# Margin comments on the Coulomb logarithm for fast electrons

**On the setting.** The model is a titanium high-power impulse magnetron plasma with electron density $n=$ 10¹⁹ m⁻³. Assumed parameters are an electron temperature $T_e=$ 3 eV (in energy units), ion charge number $Z=$ 1, and a fast electron of kinetic energy $E=$ 600 eV. The ions are fixed point charges of density $n_i=n/Z$, collisions are binary, and the motion is non-relativistic. Electrons alone screen, so $\lambda_D=\sqrt{\varepsilon_0T_e/(ne^2)}=$ 4.07 µm. Write $m$ for the electron mass, $v$ for its speed and $k=mv/\hbar$.

## The attempt (wrong: classical cutoff kept at high energy)

**On the angle.** A Rutherford orbit with impact parameter $b$ turns through $\theta$, where

$$\tan\frac{\theta}{2}=\frac{b_{90}}{b},\qquad b_{90}=\frac{Ze^2}{4\pi\varepsilon_0mv^2}.$$

Hence $1-\cos\theta=2\sin^2(\theta/2)=2b_{90}^2/(b^2+b_{90}^2)$.

**On the cut.** Weight each ring $2\pi b\,db$ by $1-\cos\theta$ and stop at $\lambda_D$:

$$\sigma_m=4\pi b_{90}^2\int_0^{\lambda_D}\frac{b\,db}{b^2+b_{90}^2}=2\pi b_{90}^2\ln(1+\Lambda^2),\qquad \Lambda=\frac{\lambda_D}{b_{90}}.$$

For $\Lambda\gg1$ this is $4\pi b_{90}^2\ln\Lambda$, and $\nu_{ei}=n_iv\sigma_m$ becomes

$$\nu_{ei}=\frac{n_iZ^2e^4\ln\Lambda}{4\pi\varepsilon_0^2m^2v^3}.$$

**On the wrong number.** At 600 eV, $b_{90}=$ 1.20 pm and $\ln\Lambda=$ 15.0. The attempt therefore gives $\nu_{ei}=$ 3.95 × 10⁴ s⁻¹, which is **wrong**.

## The symptom

**On angular momentum.** An orbit with $b=b_{90}$ has angular momentum $mvb_{90}=\eta\hbar$, where

$$\eta=kb_{90}=\frac{Ze^2}{4\pi\varepsilon_0\hbar v}.$$

Here $\eta=$ 0.151. The attempt thus resolves orbits inside a single step $\hbar$ of orbital angular momentum. Those with $mvb<\hbar$ supply $\tfrac12\ln(1+1/\eta^2)=$ 1.90 of its logarithm.

## The faulty line

**On the integral sign.** With $s=kb$, the attempt used

$$\int_0^{k\lambda_D}\frac{s\,ds}{s^2+\eta^2}.$$

It treats angular momentum $s\hbar$ as continuous down to zero. For small $\eta$ the part between $s=0$ and $s=1$ grows as $-\ln\eta$, and quantum mechanics has no such term.

## The mended derivation

**On the sum that replaces it.** For phase shifts $\delta_l$, the partial-wave expansion gives

$$\sigma_m=\frac{4\pi}{k^2}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1}).$$

Coulomb phases are $\delta_l=\arg\Gamma(l+1+i\eta)$ for repulsion; attraction reverses the sign of $\eta$. Since $\Gamma(z+1)=z\Gamma(z)$, neighbouring phases differ by $\arg(l+1+i\eta)$. With $j=l+1$, the squared sine is $\eta^2/(j^2+\eta^2)$ for either sign.

**On screening.** The counterpart of the cut at $b=\lambda_D$ is to keep these phase differences up to $j=L$, the integer part of $k\lambda_D$, and set them to zero beyond. Because $\eta/k=b_{90}$,

$$\sigma_m=4\pi b_{90}^2\sum_{j=1}^{L}\frac{j}{j^2+\eta^2}.$$

**On doing the sum.** Split $j/(j^2+\eta^2)=1/j-\eta^2/[j(j^2+\eta^2)]$. For $L\gg1$ and $L\gg\eta$, the sum becomes

$$\mathcal L=\ln(k\lambda_D)+\gamma-C(\eta),\qquad C(\eta)=\eta^2\sum_{j=1}^{\infty}\frac{1}{j(j^2+\eta^2)},$$

with Euler's constant $\gamma$. This $\mathcal L$ replaces $\ln\Lambda$ in $\nu_{ei}$.

**On the two limits.** For $\eta\to\infty$, $C-\gamma\to\ln\eta$, which restores $\ln(\lambda_D/b_{90})$. For $\eta\to0$, $C\to0$, and the lower cutoff becomes $e^{-\gamma}/k$. That is 1.12 times $\hbar/(2mv)$, hence the short rule: use the larger of $b_{90}$ and $\hbar/(2mv)$.

**On where the rule switches.** The two lengths are equal at $\eta=1/2$, or

$$E_\times=2m\left(\frac{Ze^2}{4\pi\varepsilon_0\hbar}\right)^2,$$

which is 54.4 eV here. A thermal electron with $mv^2=3T_e$ has $\eta=$ 1.74, so the rule keeps $b_{90}$ and gives $\Lambda=12\pi n\lambda_D^3/Z$. The fast electron lies above $E_\times$.

## The size of the error

**On the comparison.** Both calculations cut at the same $\lambda_D$, so the difference comes from the small-$b$ end:

$$\ln\Lambda-\mathcal L=-\ln\eta-\gamma+C(\eta).$$

| Quantity at 600 eV | Wrong | Mended |
|---|---:|---:|
| Logarithm | 15.0 | 13.7 |
| $\nu_{ei}$ (s⁻¹) | 3.95 × 10⁴ | 3.60 × 10⁴ |

The classical cutoff makes the collision frequency 9.80 % too high in this model. The short rule, with logarithm $\ln(2k\lambda_D)$, leaves an excess of 1.04 %.

Above $E_\times$ the excess left by the short rule falls, while that of the classical cutoff keeps growing. Both are plotted as the relative excess of $\nu_{ei}$ over the mended value against the electron energy $E$, with $n=$ 10¹⁹ m⁻³, $T_e=$ 3 eV and $Z=$ 1 held fixed. Below $E_\times$ the curves coincide, because there the rule keeps $b_{90}$.

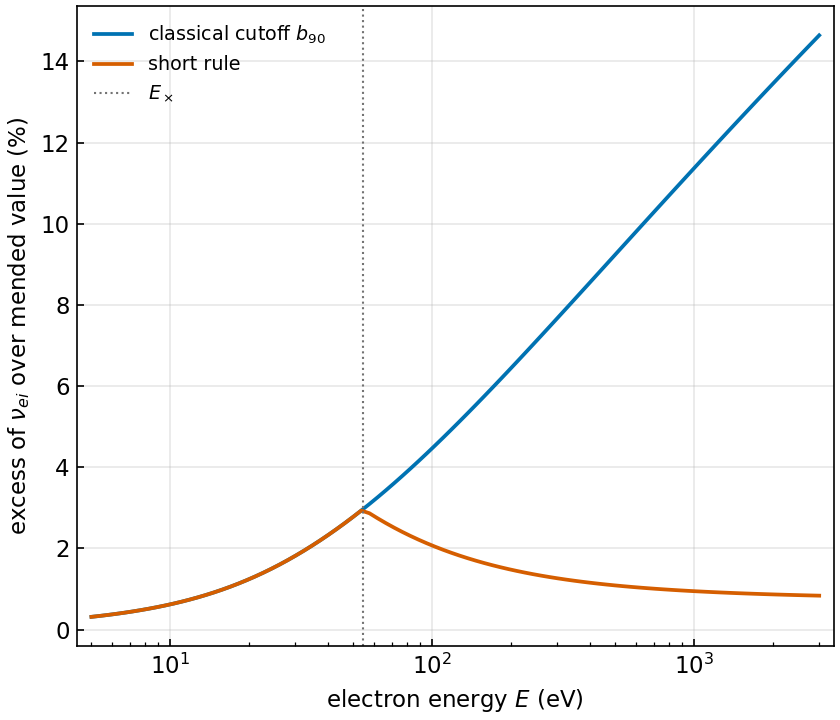

